# Appendix: Depolarisation of an adsorbate dipole layer and the work function

**Conventions.** SI units are used and $e>0$ is the elementary charge. The adsorbates sit at the points of a flat periodic array with $N$ sites per area. The axis $z$ is the outward surface normal, and a dipole moment is positive when its positive end points outward. The moment $\mu$ of one adsorbate includes the compensating charge in the metal. The isolated adsorbate has moment $\mu_0>0$ and normal polarisability $\alpha>0$, with polarisability volume $a=\alpha/(4\pi\varepsilon_0)$.

**Premises.** Each adsorbate with its compensating charge is a point dipole along $z$. All dipoles lie in the plane $z=0$ and act on each other through their free-space fields. No further image response of the metal is added, the response to a field is linear, and $\mu_0$ and $a$ do not depend on $N$.

## Problem 1. From dipole density to work function

Every site carries the moment $\mu$. Find the change $\Delta\phi$ of the work function. The work function is the laterally averaged energy of an electron outside the layer, minus the Fermi energy of the metal.

**Solution.** One dipole at the origin produces the potential

$$V(r,z)=\frac{\mu z}{4\pi\varepsilon_0\,(r^2+z^2)^{3/2}},$$

where $r$ is the distance from the dipole axis. The lateral average over the array equals $N$ times the integral of this potential over the plane at height $z$. For $z>0$,

$$\bar V=\frac{\mu N}{4\pi\varepsilon_0}\int_0^\infty\frac{2\pi r\,z\,dr}{(r^2+z^2)^{3/2}}=\frac{\mu N}{2\varepsilon_0}.$$

The potential is odd in $z$, so the average below the layer is $-\mu N/(2\varepsilon_0)$. On crossing the layer outward the potential rises by $\mu N/\varepsilon_0$. The levels of the metal follow the potential on the inner side, and an electron has charge $-e$. Therefore

$$\Delta\phi=-\frac{e\mu N}{\varepsilon_0}.$$

An outward moment lowers the work function.

## Problem 2. The field at one site

Find the field that all other dipoles produce at a given site, and separate its dependence on density from its dependence on the shape of the array.

**Solution.** The normal field of one dipole is $-\partial V/\partial z$. In the plane $z=0$ this gives

$$E_z(r)=-\frac{\mu}{4\pi\varepsilon_0 r^3}.$$

The sum over all other sites $j$, at distances $r_j$, is

$$E=-\frac{\mu}{4\pi\varepsilon_0}\sum_{j\neq0}\frac1{r_j^3}.$$

The lengths $R_j=\sqrt N\,r_j$ are those of an array of the same shape with one site per unit area. Hence

$$E=-\frac{\mu\,c\,N^{3/2}}{4\pi\varepsilon_0},\qquad c=\sum_{j\neq0}\frac1{R_j^3}.$$

The number $c$ depends on the shape of the array and not on its density. The sum converges, because the number of sites between $R$ and $R+dR$ grows as $R\,dR$ while each term falls as $R^{-3}$. The field opposes a positive $\mu$.

## Problem 3. A symmetry of the planar array

Take a rhombic array: two primitive vectors of equal length $d$ enclose the angle $\gamma$. Scale it to unit density and show that

$$\Theta(t)=\sum_{p,q}e^{-\pi tQ(p,q)}\quad\text{obeys}\quad \Theta(t)=\frac1t\,\Theta\!\left(\frac1t\right),\qquad t>0,$$

where $p,q$ run over all integers and $Q(p,q)$ is the squared length of the scaled lattice vector.

**Solution.** The area per site is $d^2\sin\gamma$, so $N=1/(d^2\sin\gamma)$. The site $(p,q)$ has $r^2=d^2(p^2+q^2+2pq\cos\gamma)$, and multiplication by $N$ gives

$$Q(p,q)=\frac{p^2+q^2+2pq\cos\gamma}{\sin\gamma}.$$

For a lattice of unit cell area, Poisson's summation formula equates the sum of a Gaussian over the lattice to the sum of its Fourier transform over the dual lattice. The dual lattice holds the vectors $\mathbf k$ whose scalar products with all lattice vectors are integers. The transform is

$$\int e^{-\pi t r^2}e^{-2\pi i\mathbf k\cdot\mathbf r}\,d^2r=\frac1t\,e^{-\pi k^2/t}.$$

Let the scaled primitive vectors be $\mathbf a_1=(x_1,y_1)$ and $\mathbf a_2=(x_2,y_2)$ with $x_1y_2-y_1x_2=1$. The dual vectors are

$$\mathbf b_1=(y_2,-x_2),\qquad \mathbf b_2=(-y_1,x_1),$$

since $\mathbf b_i\cdot\mathbf a_j=\delta_{ij}$. The first is $\mathbf a_2$ turned by a right angle. The second is $\mathbf a_1$ turned by the same angle and reversed. The dual lattice is thus the original lattice turned by a right angle, and it has the same set of lengths. The stated relation follows.

## Problem 4. The lattice constant $c$

Turn the slowly converging sum for $c$ into a rapidly converging one. Evaluate it for the square array ($\cos\gamma=0$), the hexagonal array ($\cos\gamma=1/2$) and the rhombic array with $\cos\gamma=1/3$.

**Solution.** The gamma integral with $\Gamma(3/2)=\sqrt\pi/2$ gives

$$Q^{-3/2}=2\pi\int_0^\infty t^{1/2}e^{-\pi Qt}\,dt .$$

All terms are positive, so sum and integral may be exchanged:

$$c=2\pi\int_0^\infty t^{1/2}\,[\Theta(t)-1]\,dt .$$

In the part from 0 to 1, use the relation of Problem 3 and substitute $u=1/t$:

$$\int_0^1t^{1/2}[\Theta(t)-1]\,dt=\int_1^\infty\left[u^{-3/2}\,\Theta(u)-u^{-5/2}\right]du .$$

Writing $\Theta=1+(\Theta-1)$ separates the elementary integrals $2$ and $2/3$, whose difference is $4/3$. Together with the part from 1 to infinity,

$$c=\frac{8\pi}{3}+2\pi\sum_{(p,q)\neq(0,0)}G(\pi Q),\qquad G(x)=\int_1^\infty\left(t^{1/2}+t^{-3/2}\right)e^{-xt}\,dt .$$

Integration by parts reduces both terms to $\int_1^\infty t^{-1/2}e^{-xt}dt=\sqrt{\pi/x}\,\operatorname{erfc}\sqrt x$, with the result

$$G(x)=e^{-x}\left(2+\frac1x\right)+\sqrt\pi\,\operatorname{erfc}(\sqrt x)\left(\frac1{2x^{3/2}}-2\sqrt x\right).$$

Since $G>0$, every rhombic array has $c>8\pi/3$. The values of $c$ below use $|p|,|q|\le3$.

A direct sum gives a separate check. Add the terms $Q^{-3/2}$ for $|p|,|q|\le m$ with $m=$ 30, and replace the remaining sites by an integral over the region outside $|p|,|q|<h$, where $h=m+1/2$. At unit density the area element is $dp\,dq$. In the two sectors with $|p|>|q|$ set $q=up$, and treat the other two sectors by exchanging $p$ and $q$:

$$\frac4h\int_{-1}^{1}\frac{du}{Q(1,u)^{3/2}}=\frac{2\sqrt2}{h}\left(\tau+\frac1\tau\right),\qquad \tau=\left(\frac{1+\cos\gamma}{1-\cos\gamma}\right)^{1/4}.$$

| Array | $\cos\gamma$ | $c$ from $G$ | $c$ from direct sum and integral |
|---|---|---|---|
| square | 0 | 9.034 | 9.034 |
| hexagonal | 1/2 | 8.893 | 8.893 |
| rhombic | 1/3 | 8.941 | 8.941 |

The third array lies between the other two.

## Problem 5. The self-consistent moment

The field of Problem 2 polarises each adsorbate. Find the common moment $\mu$, the work function change, and the energy per adsorbate.

**Solution.** Linear response gives $\mu=\mu_0+\alpha E$. With $\alpha=4\pi\varepsilon_0a$ and the field of Problem 2,

$$\mu=\mu_0-c\,a\,N^{3/2}\mu .$$

By translation symmetry this is the same equation at every site. Its solution is

$$\mu=\frac{\mu_0}{1+X},\qquad X=c\,a\,N^{3/2}.$$

Insertion into the result of Problem 1 gives Topping's formula for the work function change:

$$\boxed{\;\Delta\phi=-\frac{e\mu_0N}{\varepsilon_0\left(1+c\,a\,N^{3/2}\right)}\;}$$

The energy gives the same moment. Polarising an adsorbate from $\mu_0$ to $\mu$ costs $(\mu-\mu_0)^2/(2\alpha)$. The interaction energy per site is $-\mu E/2$, where the factor $1/2$ counts each pair once. Since $1/(4\pi\varepsilon_0)=a/\alpha$, the total per adsorbate is

$$U(\mu)=\frac{(\mu-\mu_0)^2}{2\alpha}+\frac{X\mu^2}{2\alpha}.$$

Setting $dU/d\mu=0$ gives $\mu(1+X)=\mu_0$. The second derivative $(1+X)/\alpha$ is positive, so this is the minimum among uniform states. Its value is

$$U_{\min}=\frac{\mu_0^2}{2\alpha}\,\frac{X}{1+X}.$$

Fixed moments $\mu_0$ would give the repulsion $X\mu_0^2/(2\alpha)$. Depolarisation divides both the moment and this repulsion by $1+X$.

## Problem 6. The density of lowest work function

Let the density vary while the array keeps its shape. Find the limits of $\Delta\phi$ at low and high density, and its lowest value.

**Solution.** At fixed shape $c$ is constant. For $X\to0$,

$$\Delta\phi\to-\frac{e\mu_0N}{\varepsilon_0},$$

so the initial slope yields $\mu_0$ without knowledge of $a$. For $X\to\infty$,

$$\Delta\phi\to-\frac{e\mu_0}{\varepsilon_0\,c\,a\,\sqrt N}.$$

The magnitude thus grows at low density and falls at high density. Differentiation gives

$$\frac{d\,\Delta\phi}{dN}=-\frac{e\mu_0}{\varepsilon_0}\,\frac{1-X/2}{(1+X)^2}.$$

The slope changes from negative to positive at $X=2$, which is the minimum. Hence

$$N_{\mathrm m}=\left(\frac{2}{c\,a}\right)^{2/3},\qquad \Delta\phi_{\mathrm m}=-\frac{e\mu_0N_{\mathrm m}}{3\varepsilon_0}.$$

At the minimum each adsorbate keeps one third of its isolated moment. The position of the minimum depends on $c$ and $a$, and its depth is proportional to $\mu_0$.

## Problem 7. Arrays on a body-centred cubic (110) face

A (110) face of a body-centred cubic crystal has cubic edge $b$. Adsorbates occupy equivalent sites in an $n\times n$ array, whose primitive vectors are $n$ times those of the face. Find the density $N_n$ and the constant $c$.

**Solution.** In the plane of the face, primitive vectors are

$$\mathbf s_1=\frac b2\,(1,\sqrt2),\qquad \mathbf s_2=\frac b2\,(-1,\sqrt2).$$

Both have length $\sqrt3\,b/2$. Their scalar product is $b^2/4$, so $\cos\gamma=(b^2/4)/(3b^2/4)=1/3$. The primitive cell has the area $b^2/\sqrt2$. Multiplying both vectors by $n$ leaves the angle unchanged and multiplies the area by $n^2$:

$$N_n=\frac{\sqrt2}{n^2b^2}.$$

All these arrays share the constant $c=$ 8.941 of the rhombic array in Problem 4. Consequently $X$ is proportional to $n^{-3}$.

## Problem 8. A model of Cs on W(110)

Apply the result to a model of Cs on W(110) with Cs in $4\times4$, $3\times3$ and $2\times2$ arrays. The substrate is modelled as body-centred cubic with an assumed cubic edge $b=$ 0.32 nm. Each isolated adsorbate has the moment $\mu_0=e\ell$ with an assumed length $\ell=$ 0.16 nm, and an assumed polarisability volume $a=$ 0.04 nm³. Find the work function change of each array and the density of the minimum.

**Solution.** The assumed length corresponds to $\mu_0=$ 7.69 debye. For each array, Problem 7 gives the density, Problem 5 the remaining fraction $\mu/\mu_0=1/(1+X)$, and the boxed formula the work function change. The last column shows the value $-e\mu_0N/\varepsilon_0$ that unpolarisable dipoles would give.

| Array | $N$ (nm⁻²) | $X$ | $\mu/\mu_0$ | $\Delta\phi$ (eV) | $\Delta\phi$ for $a=0$ (eV) |
|---|---|---|---|---|---|
| $4\times4$ | 0.863 | 0.287 | 0.777 | −1.94 | −2.50 |
| $3\times3$ | 1.53 | 0.680 | 0.595 | −2.64 | −4.44 |
| $2\times2$ | 3.45 | 2.29 | 0.304 | −3.03 | −10.0 |

From the $4\times4$ to the $2\times2$ array the density rises by a factor of 4 and $X$ by a factor of 8. The work function change grows by a factor of 1.56.

For a rhombic array of this shape with continuously variable density, Problem 6 places the minimum at $N_{\mathrm m}=$ 3.15 nm⁻², where $\Delta\phi_{\mathrm m}=$ −3.04 eV. This density lies between those of the $3\times3$ and $2\times2$ arrays. The $2\times2$ array is therefore past the minimum: adding adsorbates at fixed array shape would raise the work function again.

The passage through the minimum at $X=2$, derived in Problem 6, is shown in the plot of $\Delta\phi$ against $N$ for the rhombic array with $\cos\gamma=1/3$, at fixed $\ell=$ 0.16 nm and $a=$ 0.04 nm³. The curve falls steeply at low density, is flat around $N_{\mathrm m}$ and rises slowly beyond it. The points mark the three arrays for $b=$ 0.32 nm, in the order $4\times4$, $3\times3$, $2\times2$ from left to right, and the last lies just past the minimum.

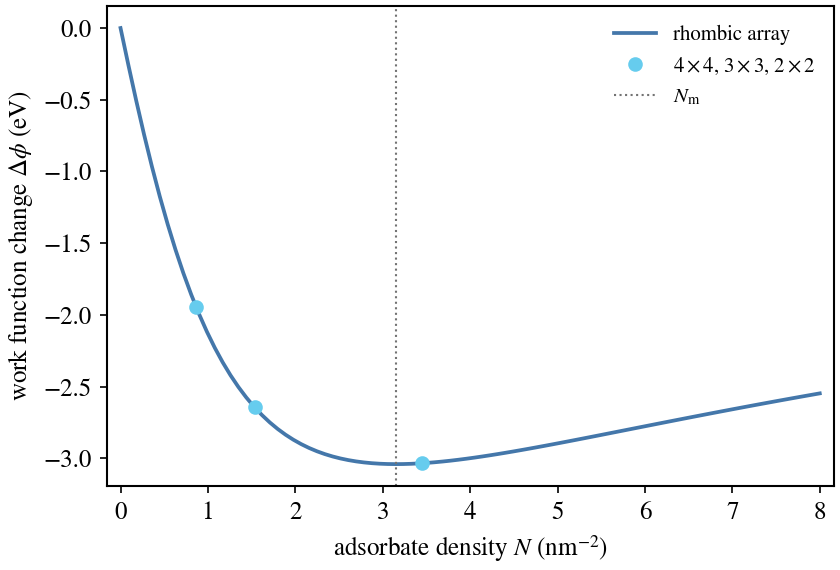

The shape of the array enters through $c$. At the density of the $2\times2$ array, the hexagonal constant gives $\Delta\phi=$ -3.046 eV, the rhombic constant -3.034 eV and the square constant -3.013 eV. The order follows from the order of the constants in Problem 4, since a larger $c$ means stronger depolarisation.

These energies belong to the model with its assumed $b$, $\ell$ and $a$. At fixed $b$ and $a$, every $\Delta\phi$ in the table scales in proportion to $\ell$, while $N_{\mathrm m}$ does not depend on $\ell$.